Dear colleague,

Each ellipsoidal valley brings two different masses to your Schottky contact: a tunnelling mass $m_z$, which sets the energy $E_{00}$, and a supply mass $m_s$, which sets the Richardson constant. I derive both for an arbitrary interface normal and then apply them to a model of n-PbTe (111).

## Premises and conventions

1. Each valley is parabolic, with principal masses $m_1,m_2,m_3$. The unit normal of the interface has components $(n_1,n_2,n_3)$ along the principal axes.
2. The potential energy $V(z)$ depends on the coordinate $z$ along the normal alone. The semiconductor lies at smaller $z$ and the metal at larger $z$. The transverse wavevector is therefore conserved.
3. Wavevectors are counted from the valley minimum, and energies from the band edge in the neutral semiconductor. Valleys do not mix.
4. Below the barrier top, the transmission is the WKB exponential with unit prefactor; above it, the transmission is one. The metal offers an empty state to every transmitted electron.
5. The elementary charge $q$ is positive. $J$ is the magnitude of the one-way current density from semiconductor to metal, for one valley with two spin states.

## Separating the motion

Let $B$ be the inverse mass tensor. In interface coordinates $(x,y,z)$ write
$$B=\begin{pmatrix} C & b\\ b^{T} & a\end{pmatrix},\qquad a=B_{zz},$$
where $C$ is the transverse $2\times2$ block and $b$ is a two-component column. Since $B$ is diagonal in the valley axes, its component along the normal is
$$a=\frac{n_1^2}{m_1}+\frac{n_2^2}{m_2}+\frac{n_3^2}{m_3}.$$

With transverse wavevector $\kappa$, the kinetic energy is
$$E=\frac{\hbar^2}{2}\left(a k_z^2+2k_z\,b\cdot\kappa+\kappa^{T}C\kappa\right).$$
Completing the square in $k_z$ gives
$$E=\underbrace{\frac{\hbar^2a}{2}\left(k_z+\frac{b\cdot\kappa}{a}\right)^2}_{E_z}+\underbrace{\frac{\hbar^2}{2}\kappa^{T}S\kappa}_{E_\parallel},\qquad S=C-\frac{bb^{T}}{a}.$$

The same separation holds inside the barrier. The envelope equation is
$$\left[-\frac{\hbar^2}{2}\sum_{ij}B_{ij}\partial_i\partial_j+V(z)\right]F=EF .$$
Insert $F=e^{i\kappa\cdot\rho}e^{-i\beta z}\chi(z)$, with $\rho=(x,y)$ and $\beta=b\cdot\kappa/a$. The phase replaces $\partial_z$ by $\partial_z-i\beta$, so the differential operator acting on $\chi$ becomes
$$a(\partial_z-i\beta)^2+2ia\beta(\partial_z-i\beta)-\kappa^{T}C\kappa
=a\,\partial_z^2+a\beta^2-\kappa^{T}C\kappa .$$
The first derivatives have cancelled, and the last two terms equal $-\kappa^{T}S\kappa$. Hence
$$-\frac{\hbar^2a}{2}\chi''+V\chi=(E-E_\parallel)\chi=E_z\chi .$$
This is a one-dimensional problem with mass $1/a$. The factor $e^{-i\beta z}$ has unit modulus and does not change the decay. The tunnelling mass is therefore
$$\boxed{\frac1{m_z}=\frac{n_1^2}{m_1}+\frac{n_2^2}{m_2}+\frac{n_3^2}{m_3}}$$

## How $m_z$ enters $E_{00}$

Take a uniform donor density $N$, fully ionised and depleted between $z=0$ and the interface at $z=w$, with permittivity $\varepsilon$ and no image force. Poisson's equation, with zero field at $z=0$, gives
$$V(z)=\frac{q^2Nz^2}{2\varepsilon},\qquad \phi=V(w)=\frac{q^2Nw^2}{2\varepsilon}.$$
Here $\phi$ is the band bending as an energy. For $E_z=0$ the WKB exponent is
$$\frac{2}{\hbar}\int_0^w\sqrt{2m_zV}\,dz=\frac{q}{\hbar}\sqrt{\frac{m_zN}{\varepsilon}}\,w^2=\frac{\phi}{E_{00}},\qquad
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m_z\varepsilon}} .$$

For $E_z=u\phi$ with $0<u<1$, set $z=wt$. The turning point is $t=\sqrt u$, and the transmission is
$$D=\exp\left[-\frac{\phi}{E_{00}}g(u)\right],\qquad g(u)=2\int_{\sqrt u}^{1}\sqrt{t^2-u}\,dt .$$
The antiderivative of $2\sqrt{t^2-u}$ is $t\sqrt{t^2-u}-u\ln\left(t+\sqrt{t^2-u}\right)$, so
$$g(u)=\sqrt{1-u}-u\ln\frac{1+\sqrt{1-u}}{\sqrt u},\qquad g(0)=1 .$$

## The supply mass

The velocity along the normal is $v_z=\hbar^{-1}\partial E/\partial k_z$. At fixed $\kappa$, therefore, $v_z\,dk_z=dE_z/\hbar$. With occupation $f$,
$$J=\frac{2q}{(2\pi)^3}\int_{v_z>0}d^3k\,v_z fD=\frac{q}{4\pi^3\hbar}\int_0^\infty dE_z\,D(E_z)\int d^2\kappa\,f(E_z+E_\parallel).$$
The transverse states with energy below $E_\parallel$ fill an ellipse of area $2\pi E_\parallel/(\hbar^2\sqrt{\det S})$. Thus
$$d^2\kappa\;\to\;\frac{2\pi m_s}{\hbar^2}\,dE_\parallel,\qquad m_s=\frac1{\sqrt{\det S}} .$$

To find $\det S$, subtract $b_i/a$ times the $z$ row of $B$ from each transverse row $i$. The determinant is unchanged and the matrix becomes block triangular, with blocks $S$ and $a$. Hence $\det B=a\det S$. A rotation preserves $\det B=1/(m_1m_2m_3)$, so $m_s^2=a\,m_1m_2m_3$, or
$$\boxed{m_s=\sqrt{n_1^2m_2m_3+n_2^2m_3m_1+n_3^2m_1m_2}}$$

The current of one valley is now
$$J=\frac{qm_s}{2\pi^2\hbar^3}\int_0^\infty dE_z\,D(E_z)\int_0^\infty dE_\parallel\,f(E_z+E_\parallel).$$

For thermionic emission, set $D=0$ below $\phi$ and $D=1$ above it. Let the Fermi energy $E_F$ lie far enough below $\phi$ that $f=e^{-(E-E_F)/k_BT}$ can be used there. The two integrals give $(k_BT)^2e^{-(\phi-E_F)/k_BT}$, and therefore
$$J=A\,T^2e^{-(\phi-E_F)/k_BT},\qquad A=\frac{qm_sk_B^2}{2\pi^2\hbar^3}.$$
So $m_s$ is the Richardson mass of the valley, and the constants of several valleys add.

The two masses are linked by $m_zm_s^2=m_1m_2m_3$. Between differently oriented valleys of the same shape, $m_s\propto m_z^{-1/2}$. At equal $N$ and $\varepsilon$, $E_{00}$ and $A$ therefore change by the same factor.

## Valleys with axial symmetry

Let $m_l$ be the mass along the valley axis, $m_t$ the mass across it, and $\theta$ the angle between axis and normal. The boxed results become
$$\frac1{m_z}=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t},\qquad m_s=\sqrt{m_t^2\cos^2\theta+m_tm_l\sin^2\theta}.$$

For six valleys on the cubic axes, a (100) interface has two valleys with $m_z=m_l$ and four with $m_z=m_t$. On (111) all six have $\cos^2\theta=1/3$ and $m_z=3m_tm_l/(m_t+2m_l)$.

For four valleys on the $\langle111\rangle$ axes, a (111) interface has one longitudinal valley with $\cos\theta=1$. The other three are oblique: for the axis $[11\bar1]$, $\cos\theta=(1+1-1)/3=1/3$, and the remaining two have the same $\cos^2\theta$. Thus

| Valley | Number | $m_z$ | $m_s$ |
|---|---|---|---|
| longitudinal | 1 | $m_l$ | $m_t$ |
| oblique | 3 | $9m_tm_l/(m_t+8m_l)$ | $\sqrt{m_t^2+8m_tm_l}/3$ |

## Numerical illustration: a model of n-PbTe (111)

I assume these four valleys, with a common band edge and assumed masses $m_t=$ 0.025 $m_e$ and $m_l=$ 0.25 $m_e$, where $m_e$ is the free-electron mass. The assumed band bending is $\phi=$ 0.1 eV. The donor density is set to 10¹⁹ cm⁻³ and the temperature to 300 K. The static dielectric constant is 450 (compiled value, Rakita 2019). The formulas give

| Quantity | Longitudinal | Oblique, each |
|---|---|---|
| $m_z/m_e$ | 0.250 | 0.0278 |
| $m_s/m_e$ | 0.0250 | 0.0750 |
| $E_{00}$ (meV) | 5.54 | 16.6 |
| $A$ (A cm⁻² K⁻²) | 3.00 | 9.01 |

The Richardson constant of all four valleys is 30.0 A cm⁻² K⁻².

To compare the currents at a given $E_z$, note that the inner integral over $f$ is the same for every valley, whatever the Fermi energy. It cancels from the ratio of the three oblique valleys together to the longitudinal one:
$$\mathcal R(u)=3\,\frac{m_{s,\mathrm{obl}}}{m_{s,\mathrm{long}}}\exp\left[\phi\,g(u)\left(\frac1{E_{00,\mathrm{long}}}-\frac1{E_{00,\mathrm{obl}}}\right)\right].$$
Above the barrier top the exponential is replaced by one. The results are

| Normal energy | $\mathcal R$ |
|---|---|
| $E_z=0$ | 1.53 × 10⁶ |
| $E_z=\phi/2$ | 223 |
| $E_z>\phi$ | 9 |

In this model the oblique valleys carry the larger current at all three entries. Above the barrier their lead comes from number and supply mass; below it, their smaller tunnelling mass multiplies that lead. For your contact model, this means giving each valley group its own pair $(E_{00},A)$ and adding the currents, not the masses.

Comparing the valleys at a given $E_z$ leaves the ratio $\mathcal R$, plotted here against $E_z/\phi$ for the model's masses and dielectric constant, with $\phi=$ 0.1 eV and $N=$ 10¹⁹ cm⁻³ held fixed. It falls steadily from $E_z=0$ to the barrier top, where it meets the horizontal line $3m_{s,\mathrm{obl}}/m_{s,\mathrm{long}}=$ 9 and stays there. The height of the curve above this line is the factor due to the smaller tunnelling mass.

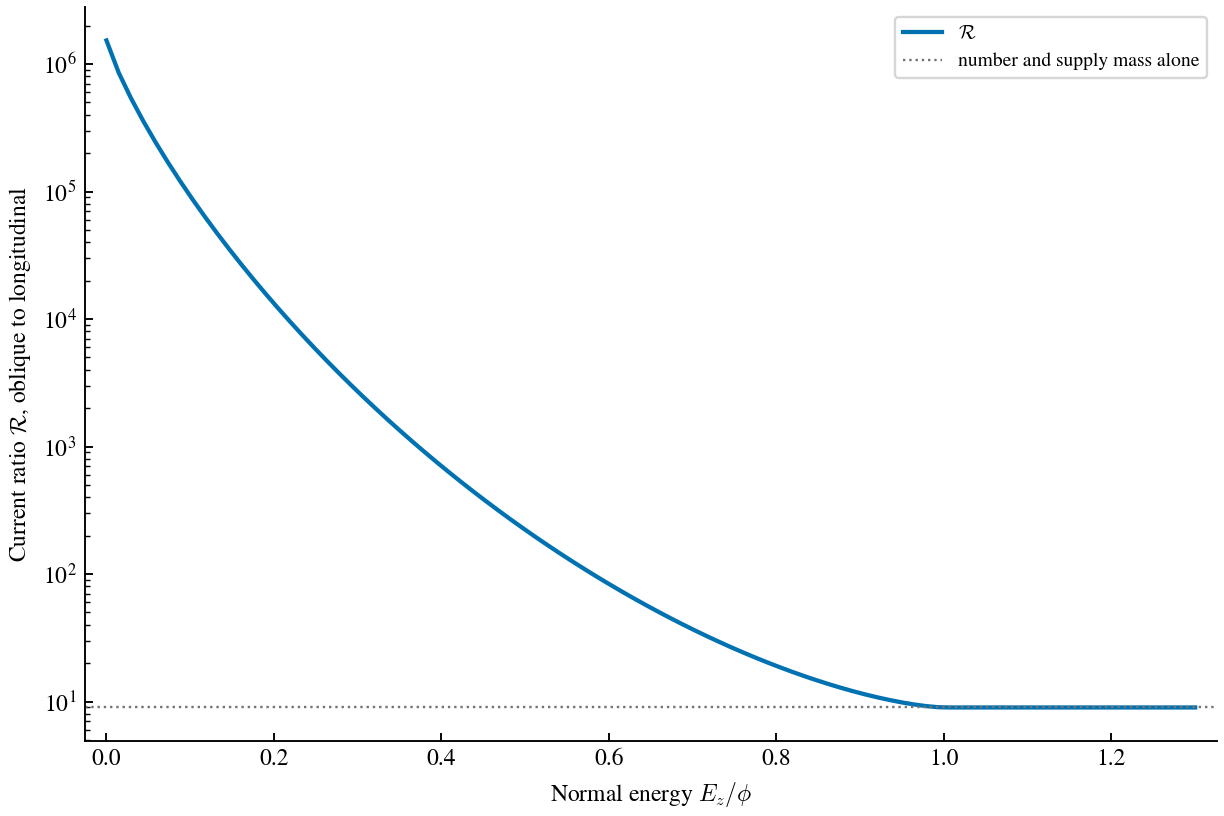

